# When a squared overdrive hides a transistor that is off

Dear colleague,

Your level shifter takes signals from an FDSOI core at $V_L=$ 0.5 V into a domain at $V_H=$ 1.8 V, and you want to know how much forward body bias its pull-down transistors need. Below is first a wrong answer, marked as such, because its error is easy to miss. The repair follows.

## The circuit and the model

Two NMOS transistors, $N_A$ and $N_B$, have grounded sources and drains at nodes A and B. Two PMOS transistors have their sources at $V_H$: $P_A$ drives A and has its gate on B, while $P_B$ drives B and has its gate on A. At the start A is at $V_H$ and B at 0. The inputs then switch, so that $N_A$ has $V_L$ on its gate and $N_B$ has 0.

I use the long-channel square law, with $k_n$ and $k_p$ the full device factors (width over length included) and $V_{tp}$ the positive magnitude of the PMOS threshold. Coupling capacitance between A and B is left out. The back gate of each NMOS sits at $V_B$ relative to its source, positive for forward bias, and shifts the threshold linearly:

$$V_{tn}=V_{t0}-\gamma V_B .$$

The assumed parameters are $V_{t0}=$ 0.65 V, $\gamma=$ 0.1, $V_{tp}=$ 0.4 V and $k_n/k_p=$ 80. Bias leaves $k_n$ and the PMOS devices unchanged. The numbers below are therefore those of this model, not of your chip.

## The attempt (wrong)

**This argument is wrong and so is its conclusion.**

To switch the latch, $N_A$ must pull A down to $V_H-V_{tp}$, where $P_B$ begins to conduct. At that point $P_A$, with its gate at 0, supplies

$$I_p=k_p\left[(V_H-V_{tp})V_{tp}-\tfrac12V_{tp}^2\right].$$

The saturated NMOS draws

$$I_n=\tfrac12k_n(V_L-V_{tn})^2 .$$

At $V_B=0$ this gives $I_n/k_p=$ 0.900 V², against a required $I_p/k_p=$ 0.480 V². The pull-down wins by a factor of 1.88. *Wrong conclusion: the shifter switches with no body bias.*

## The symptom

Now apply 1 V of forward bias. The threshold falls, yet the same formula lowers $I_n/k_p$ to 0.100 V², which is below the requirement. Forward bias would stop a shifter that worked without it.

The derivative shows the same thing:

$$\frac{\partial I_n}{\partial V_B}=\gamma k_n(V_L-V_{tn}),$$

which is negative whenever $V_L<V_{tn}$. A lower threshold means more channel charge at a fixed gate voltage, so it cannot reduce the current.

## The faulty line

The fault is the line for $I_n$. It comes from integrating the local channel charge, up to constants, from the source to the pinch-off point:

$$I_n=k_n\int_0^{V_L-V_{tn}}(V_L-V_{tn}-V)\,dV .$$

This requires $V_L>V_{tn}$. At $V_B=0$ the overdrive $V_L-V_{tn}$ is -0.15 V. The integrand is then a negative charge density and the integral runs backwards. The two minus signs cancel, and a channel that does not exist appears to carry current.

## The mended derivation

**NMOS.** In the square-law model the saturated current is

$$I_n=\tfrac12k_n\left[\max(V_L-V_{tn},\,0)\right]^2 .$$

Saturation down to the switching point requires $V_H-V_{tp}\ge V_L-V_{tn}$.

**PMOS.** Let $u=V_H-V_A$ be the drop of node A. While $u<V_{tp}$, $P_B$ is off. $N_B$ is off too, so B stays at 0 and $P_A$ stays fully on. Its triode current is

$$I_p(u)=k_p\left[(V_H-V_{tp})u-\tfrac12u^2\right],\qquad \frac{dI_p}{du}=k_p(V_H-V_{tp}-u).$$

For $V_H>2V_{tp}$ the slope is positive over the whole range $0\le u\le V_{tp}$. The opposing current is therefore largest at the end, $u=V_{tp}$.

**Node.** With capacitance $C$ at node A,

$$C\,\frac{du}{dt}=I_n-I_p(u).$$

If $I_n>I_p(V_{tp})$, the right side stays positive and A reaches the switching point in a time of at most $CV_{tp}/[I_n-I_p(V_{tp})]$. If $I_n\le I_p(V_{tp})$, the right side vanishes at some $u\le V_{tp}$, and A does not pass that level. The inequality is thus both necessary and sufficient.

**Condition.** Since $2I_p(V_{tp})/k_p=V_{tp}(2V_H-3V_{tp})$, taking the positive root gives

$$V_L>V_{tn}+\delta,\qquad \delta=\sqrt{\frac{k_p}{k_n}\,V_{tp}(2V_H-3V_{tp})}.$$

This form contains the threshold test that the squared form loses. For $V_L\le V_{tn}$ no finite $k_n/k_p$ satisfies it. In terms of back bias,

$$V_B>\frac{V_{t0}-V_L+\delta}{\gamma}.$$

Here $\delta=$ 0.110 V, and the bias must exceed **2.60 V**.

## The size of the error

The wrong attempt asked for 0 V, so it is short by the full 2.60 V. The table compares the two drives with the required 0.480 V².

| $V_B$ (V) | $V_L-V_{tn}$ (V) | Wrong $I_n/k_p$ (V²) | Mended $I_n/k_p$ (V²) | Switches? |
|---|---|---|---|---|
| 0 | −0.150 | 0.900 | 0 | no |
| 1 | −0.0500 | 0.100 | 0 | no |
| 2 | 0.0500 | 0.100 | 0.100 | no |
| 3 | 0.150 | 0.900 | 0.900 | yes |

The squared condition has two boundaries, at $V_L-V_{tn}=\pm\delta$. The false one lies at $V_B=$ 0.405 V, and the two are $2\delta/\gamma=$ 2.19 V apart.

The plot below shows the wrong and the mended drive against the body bias, with $V_L=$ 0.5 V, $V_H=$ 1.8 V, $k_n/k_p=$ 80 and the other assumed parameters held fixed. The wrong drive falls to zero at $V_L=V_{tn}$ and rises again, so it crosses the required level twice. The mended drive stays at zero up to that bias, coincides with the wrong one beyond it, and crosses the required level only once, at $V_B=$ 2.60 V.

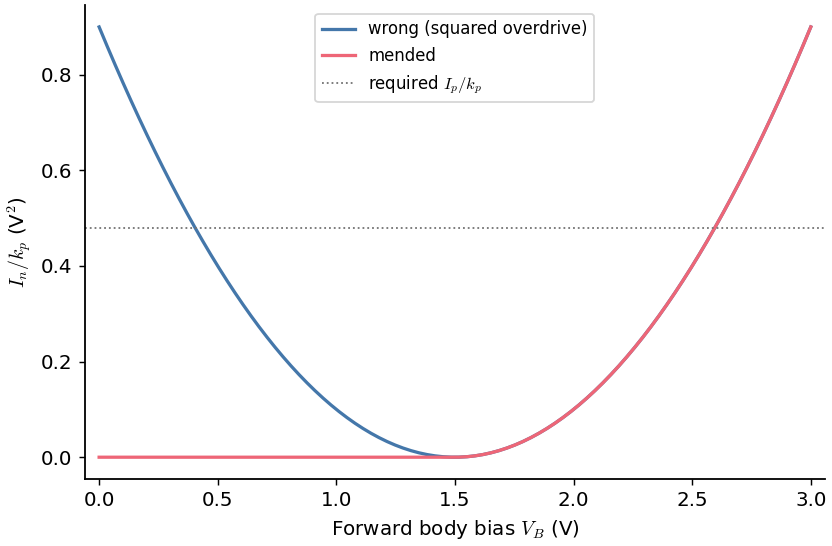

At $V_B=$ 2 V the NMOS conducts but loses the contention, and setting $I_n=I_p(u)$ gives the level at which A stalls:

$$V_A=V_{tp}+\sqrt{(V_H-V_{tp})^2-\frac{k_n}{k_p}(V_L-V_{tn})^2}.$$

The model puts this at 1.73 V, above the 1.40 V needed to turn on $P_B$.

## Does subthreshold current rescue the circuit?

To find out, I give $N_A$ an assumed smooth current law and leave the other three transistors as they were:

$$I_n=2k_n(nU_T)^2\ln^2\!\left[1+\exp\!\left(\frac{V_L-V_{tn}}{2nU_T}\right)\right],\qquad U_T=\frac{k_BT}{q},$$

with an assumed $n=$ 1.1 at 300 K. Far above threshold it tends to the square law. Far below, it becomes proportional to $\exp[(V_L-V_{tn})/(nU_T)]$.

At $V_B=0$ the wrong formula overstates this current by a factor of 1460, and the current falls short of the requirement by a factor of 777. Solving $I_n=I_p(V_{tp})$ for the bias gives

$$V_B=\frac{1}{\gamma}\left\{V_{t0}-V_L+2nU_T\ln\!\left[\exp\!\left(\frac{\delta}{2nU_T}\right)-1\right]\right\},$$

or 2.51 V. The smooth law lowers the required bias by 0.090 V, but the shifter still does not switch at zero bias.